Worked problem: unpinning field of an inclined charged wall in a BiFeO₃ model film

Statement

A BiFeO₃ memory capacitor is represented by a model film of thickness d = 50 nm between two ideal metal electrodes at z = 0 and z = d. A planar 180° domain wall lies at mid-film, parallel to the electrodes. The polarization has the assumed magnitude P = 0.6 C/m² in both domains, and its axis is inclined to the wall plane by an assumed angle α = 1°. The normal components of polarization point towards the wall from both sides (head-to-head), so the wall carries positive bound charge.

An immobile sheet of trapped charge coincides with the wall. Its charge density is −σ, with an assumed σ = 0.01 C/m². The relative permittivity along z, without the switching polarization, is assumed to be ε_f = 60 in both domains.

Find:
(a) the applied field and the voltage above which the wall begins to separate from the trapped charge;
(b) the pressure on the wall at the start of separation when the applied field is 1.2 times the unpinning field, for α = 1° and for an assumed α = 2°;
(c) at half the unpinning field, the displacement beyond which the wall runs away from the sheet, and the energy barrier per area.

Premises and conventions

The wall is thin and stays planar. Each domain keeps its polarization P, and the two domains have equal free energy density at zero field. There is no free charge in the film other than the trapped sheet, and no other pinning. The voltage V is held fixed, with the lower electrode at the higher potential for V > 0. The applied field is E = V/d, positive along +z. Write ε = ε₀ε_f and let the wall stand at z = d/2 + u.

Solution

1. Fields. The normal polarization is P sin α below the wall and −P sin α above it. The wall's bound charge density is therefore

σ_b = 2P sin α.

For u > 0, let E₁ be the field below the trapped sheet, E₂ the field between sheet and wall, and E₃ the field above the wall. Gauss's law and the fixed voltage give

E₂ − E₁ = −σ/ε
E₃ − E₂ = σ_b/ε
E₁d/2 + E₂u + E₃(d/2 − u) = Ed.

The solution is

E₁ = E + σ/(2ε) − (σ_b/ε)(1/2 − u/d)
E₂ = E − σ/(2ε) − (σ_b/ε)(1/2 − u/d)
E₃ = E − σ/(2ε) + (σ_b/ε)(1/2 + u/d).

2. Pressure. At fixed voltage the energy per area that governs the wall is, up to a constant,

G = (ε/2)[E₁²d/2 + E₂²u + E₃²(d/2 − u)] − VQ,

where Q = εE₁ + P sin α is the charge per area on the lower electrode. All three fields change with u at the rate σ_b/(εd). The field energy then has the derivative σ_bE − σ_b(E₂ + E₃)/2, and VQ has the derivative σ_bE. The pressure along +z is

p = −dG/du = σ_b(E₂ + E₃)/2 = σ_b[E − σ/(2ε) + σ_b u/(εd)].

3. Threshold. As u → 0 from above, the last term vanishes. The pressure is directed away from the sheet when E exceeds

E_c = σ/(2ε₀ε_f).

The bound charge σ_b multiplies the whole bracket and drops out of the threshold. For a displacement v below the sheet, the same steps give p = σ_b[E + σ/(2ε) − σ_b v/(εd)]. For 0 ≤ E < E_c, small displacements to either side are thus driven back. Reversing E exchanges the two sides and leaves the magnitude of the threshold unchanged.

(a) Unpinning field and voltage

ε = ε₀ε_f = 5.31 × 10⁻¹⁰ C/(V m)
E_c = (0.01 C/m²)/(2 × 5.31 × 10⁻¹⁰ C/(V m)) = 9.41 × 10⁶ V/m
V_c = E_c d = (9.41 × 10⁶ V/m)(5.00 × 10⁻⁸ m) = 0.471 V.

(b) Pressure at the start of separation

With E = 1.2 E_c and u → 0, p = σ_b(E − E_c), where E − E_c = 1.88 × 10⁶ V/m.

For α = 1°: σ_b = 0.0209 C/m² and p = 3.94 × 10⁴ Pa.
For α = 2°: σ_b = 0.0419 C/m² and p = 7.88 × 10⁴ Pa.

The larger inclination raises the pressure, while E_c stays the same. The units agree because 1 C/m² × 1 V/m = 1 J/m³ = 1 Pa.

(c) Barrier at half the unpinning field

Below E_c the pressure for u > 0 changes sign at

u_c = εd(E_c − E)/σ_b.

Integrating −p from 0 to u_c gives the barrier per area

ΔG = εd(E_c − E)²/2.

For E = E_c/2 and α = 1°, E_c − E = 4.71 × 10⁶ V/m. Hence

u_c = (5.31 × 10⁻¹⁰ C/(V m))(5.00 × 10⁻⁸ m)(4.71 × 10⁶ V/m)/(0.0209 C/m²) = 5.97 nm
ΔG = (1/2)(5.31 × 10⁻¹⁰ C/(V m))(5.00 × 10⁻⁸ m)(4.71 × 10⁶ V/m)² = 2.94 × 10⁻⁴ J/m².

This u_c is smaller than d/2, so the turning point lies inside the film. Beyond it the pressure is positive and grows with u, and the wall runs on towards the upper electrode. At E = E_c both u_c and ΔG reach zero, which recovers the unpinning condition of part (a).

The barrier above the trapped sheet becomes lower and moves closer to the sheet as the applied field rises, until at E_c the energy falls from u = 0 onwards. The curves give the energy per area G(u) − G(0) at three applied fields, with d = 50 nm, P = 0.6 C/m², α = 1°, σ = 0.01 C/m² and ε_f = 60 held fixed. The vertical line marks the turning point u_c = 5.97 nm for E = E_c/2, at the top of that curve's barrier.

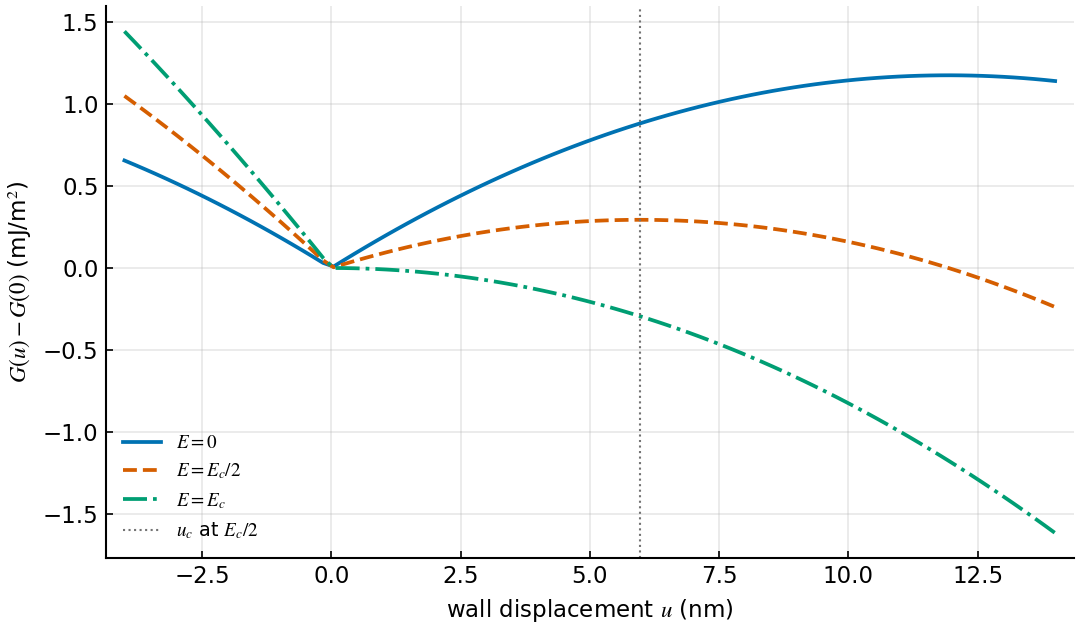

